# Can I get γ and the valve area from the pressure decay of a venting oxygen cylinder?

I am working through a release scenario for a fab gas cabinet. An oxygen cylinder of volume $V$ = 10.0 L, initially at $T_0$ = 293 K, vents through a valve that is fully open from $t=0$ into surroundings at $p_a$ = 1.00 bar. The oxygen is to be modelled as an ideal gas of molecular mass $\mu$ = 32 amu that takes up no heat from the wall. These absolute pressures were made up for the exercise and rounded like instrument readings:

| $t$ (s) | 0 | 5 | 10 | 15 | 20 |
|---|---|---|---|---|---|
| $p$ (bar) | 100.0 | 53.11 | 29.80 | 17.46 | 10.60 |

Each pressure has a relative standard uncertainty $\sigma$ = 0.2 %, rounding included. The standard uncertainty of the volume is 0.1 L and that of the initial temperature is 2 K. All these errors are independent. The times, $p_a$ and $\mu$ count as error-free.

Neither the heat-capacity ratio $\gamma$ nor the effective valve area $C_dA$ is given. I tried an exponential, but I get a decay time of 8.26 s from the first half of the record and 9.67 s from the second half.

Can both unknowns be found from this record, and with what error bars? What would a miscalibrated sensor do to them? And up to what time can I extrapolate the curve?

## Answer

Both can be found. The bending of $\ln p$ against $t$ fixes $\gamma$, and the initial slope then fixes the area. Three readings determine the curve, which leaves two to check it.

### Premises

1. The gas is ideal and stays in one phase. Its specific heats $c_p$ and $c_v$ are constant, with $\gamma=c_p/c_v>1$. Its sound speed is $c=\sqrt{\gamma k_BT/\mu}$.
2. The cylinder is rigid. Its contents are well mixed, are treated as at rest, and exchange no heat with the wall.
3. The valve is a converging nozzle of throat area $A$. Its mass flow is that of quasi-steady isentropic flow times a constant discharge coefficient $C_d$. I write $S=C_dA$.

All inferred values belong to this model. Errors are propagated to first order, and every ± is one standard uncertainty.

### The pressure curve

Let $M=\rho V$ be the mass in the cylinder. Escaping gas carries away the enthalpy $c_pT$ per unit mass, so $d(Mc_vT)=c_pT\,dM$. This gives $dT/T=(\gamma-1)\,dM/M$. With $x=\rho/\rho_0$, where the index 0 marks $t=0$,

$$\frac{T}{T_0}=x^{\gamma-1},\qquad \frac{p}{p_0}=x^{\gamma},\qquad \frac{c}{c_0}=x^{(\gamma-1)/2}. \tag{1}$$

In choked flow the gas crosses the throat at the local sound speed $c_t$. Energy conservation reads $c_pT=c_pT_t+c_t^2/2$, and $c_t^2=(\gamma-1)c_pT_t$, so the throat temperature is $T_t=2T/(\gamma+1)$. The isentropic relations then give the mass flux

$$\rho_tc_t=\Gamma\rho c,\qquad \Gamma=\left(\frac{2}{\gamma+1}\right)^{\frac{\gamma+1}{2(\gamma-1)}}. \tag{2}$$

The flow stays choked while the throat pressure $p\,(T_t/T)^{\gamma/(\gamma-1)}$ is at least $p_a$, that is, while

$$p\ge p_*=p_a\left(\frac{\gamma+1}{2}\right)^{\frac{\gamma}{\gamma-1}}. \tag{3}$$

With (1), the mass balance $V\,d\rho/dt=-S\Gamma\rho c$ becomes

$$\frac{dx}{dt}=-\frac{x^{(\gamma+1)/2}}{\tau},\qquad \tau=\frac{V}{S\Gamma c_0}=\frac{V}{C_dA\,c_0}\left(\frac{\gamma+1}{2}\right)^{\frac{\gamma+1}{2(\gamma-1)}}. \tag{4}$$

Hence $x^{-(\gamma-1)/2}$ grows at the constant rate $(\gamma-1)/(2\tau)$, and

$$\boxed{\frac{p}{p_0}=\left[1+\frac{(\gamma-1)\,t}{2\tau}\right]^{-\frac{2\gamma}{\gamma-1}}}\qquad (p\ge p_*). \tag{5}$$

The curve has three parameters: $p_0$, $\gamma$ and $\tau$. Since $C_d$ and $A$ enter as a product, the record cannot separate them.

### Inverting it

Define

$$m=\frac{\gamma-1}{2\gamma},\qquad k=\frac{\gamma}{\tau}.$$

Then (5) says that one particular power of the pressure is linear in time:

$$u(t)\equiv\left(\frac{p_0}{p}\right)^{m}=1+mkt. \tag{6}$$

The logarithmic decay rate is $-d\ln p/dt=k/u$. It starts at $k$ and falls as $u$ grows, which is why your second decay time is the longer one.

Take the readings $p_0,p_1,p_2$ at $t=0,\Delta,2\Delta$, with $\Delta$ = 10 s. Put $y_i=\ln(p_0/p_i)$ and $u_i=e^{my_i}$. Your data give $y_1$ = 1.2107 and $y_2$ = 2.2443.

An exponential would require $2y_1-y_2=0$. This combination equals $\ln p_0-2\ln p_1+\ln p_2$, so its uncertainty is $\sqrt6\,\sigma$. You have 0.177 ± 0.005, which rules the exponential out.

By (6) the numbers $1,u_1,u_2$ are equally spaced. That condition eliminates $k$:

$$f(m)\equiv1-2e^{my_1}+e^{my_2}=0. \tag{7}$$

The root $m=0$ holds for any data and carries no information. To see that there is a single positive root, write

$$f'(m)=e^{my_1}\left[y_2e^{m(y_2-y_1)}-2y_1\right].$$

For $y_1<y_2<2y_1$ the bracket starts negative and increases without bound. So $f$ first falls from zero and then rises through zero once. A finite $\gamma=1/(1-2m)$ needs $m<1/2$, which means $f(1/2)>0$. Your data meet these conditions.

Solving (7) numerically gives $m$ = 0.1412, with $u_1$ = 1.1864 and $u_2$ = 1.3727. The rest follows from

$$\gamma=\frac{1}{1-2m},\qquad k=\frac{u_1-1}{m\Delta},\qquad \tau=\frac{\gamma}{k},\qquad S=\frac{Vk}{\gamma^{3/2}\,\Gamma}\sqrt{\frac{\mu}{k_BT_0}}. \tag{8}$$

The values are $\gamma$ = 1.393, $k$ = 0.1320 s⁻¹, $\tau$ = 10.55 s and $S$ = 5.02 mm². With this $\gamma$, (3) gives $p_*$ = 1.89 bar. Your lowest reading lies above it, so the solution is consistent with choked flow throughout the record.

### How the errors carry through

Let $e_i=\delta p_i/p_i$ be the relative error of reading $i$. Then $\delta y_i=e_0-e_i$, and

$$\delta u_i=u_i\left[y_i\,\delta m+m(e_0-e_i)\right]. \tag{9}$$

The perturbed values must still satisfy (7), so $\delta u_2=2\,\delta u_1$. Using $y_i=(\ln u_i)/m$ and $2u_1-u_2=1$,

$$\delta m=\frac{m^2}{K}\left(e_0-2u_1e_1+u_2e_2\right),\qquad K=u_2\ln u_2-2u_1\ln u_1. \tag{10}$$

$K$ is the second difference of the strictly convex function $u\ln u$ at the points $1,u_1,u_2$, so it is positive. Here $K$ = 0.0294.

**Heat-capacity ratio.** Since $\delta\gamma=2\gamma^2\,\delta m$ and $2\gamma m=\gamma-1$,

$$\delta\gamma=\frac{(\gamma-1)^2}{2K}\left(e_0-2u_1e_1+u_2e_2\right),\qquad \sigma_\gamma=\frac{(\gamma-1)^2}{2K}\sqrt{1+4u_1^2+u_2^2}\;\sigma. \tag{11}$$

The volume and the temperature do not appear. The length of the record enters through $K$. With $s=u_1-1=mk\Delta$, expansion gives $K=s^2+O(s^3)$, so for short records

$$\sigma_\gamma\simeq\frac{2\sqrt6\,\gamma^2}{(k\Delta)^2}\,\sigma\qquad(k\Delta\to0).$$

This growth at small $\Delta$ is the reason for using the most widely spaced triple. On the fitted curve, (11) gives $\sigma_\gamma$ = 0.015 for that triple and 0.052 for half the spacing.

**Time scale.** From (8), $\delta k/k=\delta u_1/(u_1-1)-\delta m/m$. Inserting (9),

$$\frac{\delta k}{k}=\frac{mu_1}{u_1-1}(e_0-e_1)+\left(\frac{u_1y_1}{u_1-1}-\frac1m\right)\delta m,\qquad \frac{\delta\tau}{\tau}=\frac{\delta\gamma}{\gamma}-\frac{\delta k}{k}. \tag{12}$$

**Area.** The logarithmic derivative of $S$ in (8) is

$$\frac{\delta S}{S}=\frac{\delta V}{V}-\frac{\delta T_0}{2T_0}+\frac{\delta k}{k}-g\,\delta\gamma, \tag{13}$$

$$g=\frac{d\ln(\gamma^{3/2}\Gamma)}{d\gamma}=\frac{3}{2\gamma}-\frac{1}{2(\gamma-1)}+\frac{\ln[(\gamma+1)/2]}{(\gamma-1)^2}.$$

The errors $\delta k$ and $\delta\gamma$ come from the same readings and are correlated. You therefore have to collect the coefficient of each independent $e_i$ before squaring:

| Error | Coefficient of $e_0$ | Coefficient of $e_1$ | Coefficient of $e_2$ |
|---|---|---|---|
| $\delta\gamma$ | 2.63 | -6.24 | 3.61 |
| $\delta\tau/\tau$ | 0.57 | -2.58 | 2.01 |
| $\delta S/S$ | -1.22 | 4.13 | -2.91 |

The pressure contribution to each uncertainty is $\sigma$ times the root of the sum of squares along its row. For $S$ this is 1.04 %. The volume contributes 1.00 % and the temperature 0.34 %, for a total of 1.48 % in quadrature. The result is

- $\gamma$ = **1.393 ± 0.015**
- $\tau$ = **(10.55 ± 0.07) s**
- $C_dA$ = **(5.02 ± 0.07) mm²**

The covariance of $\delta\gamma$ and $\delta S/S$ is $\sigma^2$ times the scalar product of their rows. It corresponds to a correlation coefficient of -0.69, so errors that raise $\gamma$ tend to lower the area.

### A miscalibrated sensor

A **gain error** multiplies all pressures by the same factor. It leaves $y_1$ and $y_2$ unchanged, and with them $\gamma$, $\tau$ and $S$. Accordingly, each row of the table sums to zero before rounding.

A **zero offset** $d$, added to every reading, gives $e_i=d/p_i$. By (11),

$$\delta\gamma=\frac{(\gamma-1)^2}{2K}\left(\frac1{p_0}-\frac{2u_1}{p_1}+\frac{u_2}{p_2}\right)d. \tag{14}$$

This is 0.158 per bar of offset. An offset of 0.097 bar thus shifts $\gamma$ by as much as its random uncertainty.

Using pressures above ambient in place of absolute pressures amounts to $d=-p_a$. Solving (7) and (8) afresh with those values gives $\gamma$ = 1.25 and $S$ = 5.79 mm². Both lie more than five standard uncertainties from the results above.

### Checking against the two unused readings

At time $t=\theta\Delta$ the fitted curve has $u=1+\theta(u_1-1)$ and predicts $\hat p=p_0u^{-1/m}$. Let $\hat e$ be the relative error of this prediction. Equation (9) holds at this time too, with $u$, $y=(\ln u)/m$ and $\hat e$ in place of $u_i$, $y_i$ and $e_i$. Setting $\delta u=\theta\,\delta u_1$ and using (10) gives

$$\hat e=w_0e_0+w_1e_1+w_2e_2, \tag{15}$$

$$w_0=\frac{1-\theta+\kappa}{u},\qquad w_1=\frac{(\theta-2\kappa)u_1}{u},\qquad w_2=\frac{\kappa u_2}{u},\qquad \kappa=\frac{u\ln u-\theta u_1\ln u_1}{K}.$$

An unused reading has its own independent error. The residual $\ln(p/\hat p)$ therefore has the uncertainty $\sigma\sqrt{1+w_0^2+w_1^2+w_2^2}$.

| $t$ (s) | Reading (bar) | Prediction (bar) | Residual (%) | Its uncertainty (%) |
|---|---|---|---|---|
| 5 | 53.11 | 53.20 | -0.16 | 0.27 |
| 15 | 17.46 | 17.44 | 0.11 | 0.26 |

Both residuals are smaller than their uncertainties, so the record is consistent with (5).

This agreement does not establish that the contents are adiabatic. If wall heat made them follow $p\propto\rho^n$ with a constant $n>1$, then $c=c_0x^{(n-1)/2}$, and the mass balance would give (5) with $n$ in place of $\gamma$ at unchanged $\tau$. The inversion would return $n$. Reading the fitted exponent as the heat-capacity ratio therefore rests on premise 2.

### How far you can extrapolate

Choking ends when $p=p_*$. By (6) this happens at

$$t_*=\frac{u_*-1}{mk},\qquad u_*=\left(\frac{p_0}{p_*}\right)^m. \tag{16}$$

Errors in the readings move both the curve and the threshold. The curve shifts by $\hat e$ in $\ln p$ and has the slope $-k/u_*$ there, while $\ln p_*$ shifts by $h\,\delta\gamma$. Equating the two changes gives

$$\delta t_*=\frac{u_*}{k}\left(\hat e-h\,\delta\gamma\right),\qquad h=\frac{d\ln p_*}{d\gamma}=\frac{\gamma}{\gamma^2-1}-\frac{\ln[(\gamma+1)/2]}{(\gamma-1)^2},$$

with $\hat e$ taken from (15) at $\theta=t_*/\Delta$. The coefficients of $e_0$, $e_1$ and $e_2$ are 8.1 s, -37.5 s and 42.7 s, so $t_*$ = **(40.31 ± 0.11) s**.

By (1) and (6) the temperature is $T=T_0/u^2$. The model gas in the cylinder is at 155 K at your last reading and at 95.6 K at $t_*$. The gas in the throat is colder: at $t_*$ it has the pressure $p_a$ and the temperature $T_t=2T/(\gamma+1)$ = 79.8 K. The time $t_*$ is the model's choking limit. Using (5) over the whole range $0\le t\le t_*$ requires premises 1 to 3 to hold throughout, so the gas must stay ideal and in one phase both in the cylinder and in the nozzle, down to that throat state. At later times condition (3) is violated, and the choked flux (2) no longer gives the outflow.

On a logarithmic pressure axis, your five readings follow the bending curve (5), drawn for $\gamma$ = 1.393 and $\tau$ = 10.55 s, while the exponential with your first decay time of 8.26 s is a straight line that falls increasingly below them in the second half of the record. Curve (5) reaches $p_*$ = 1.89 bar at $t_*$ = 40.3 s, about twice the length of the record, and does not apply beyond that crossing.

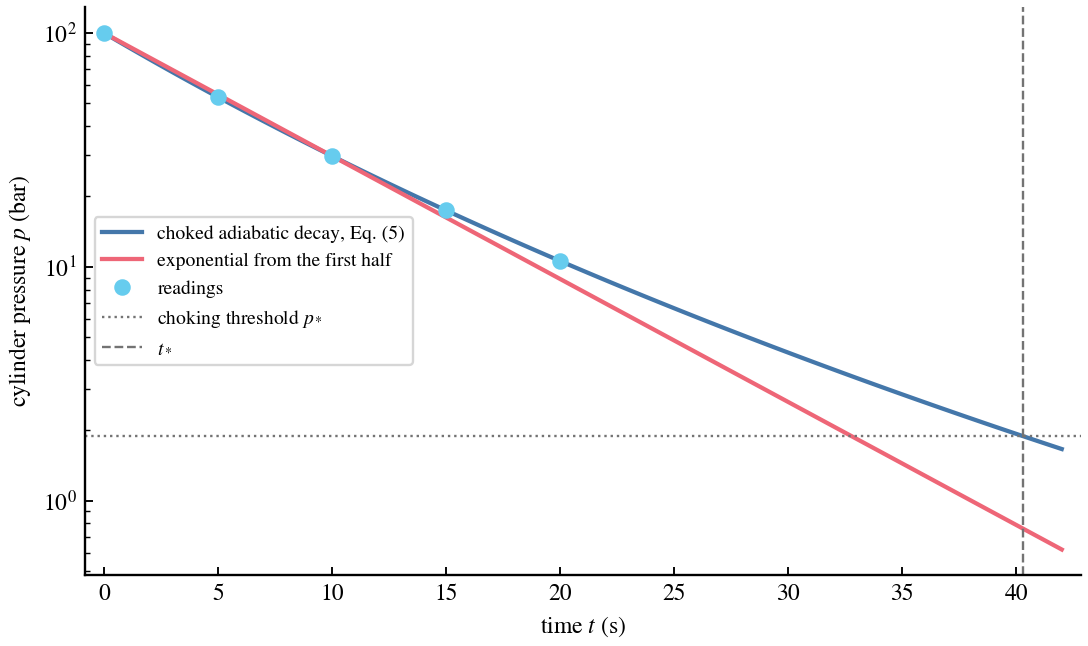

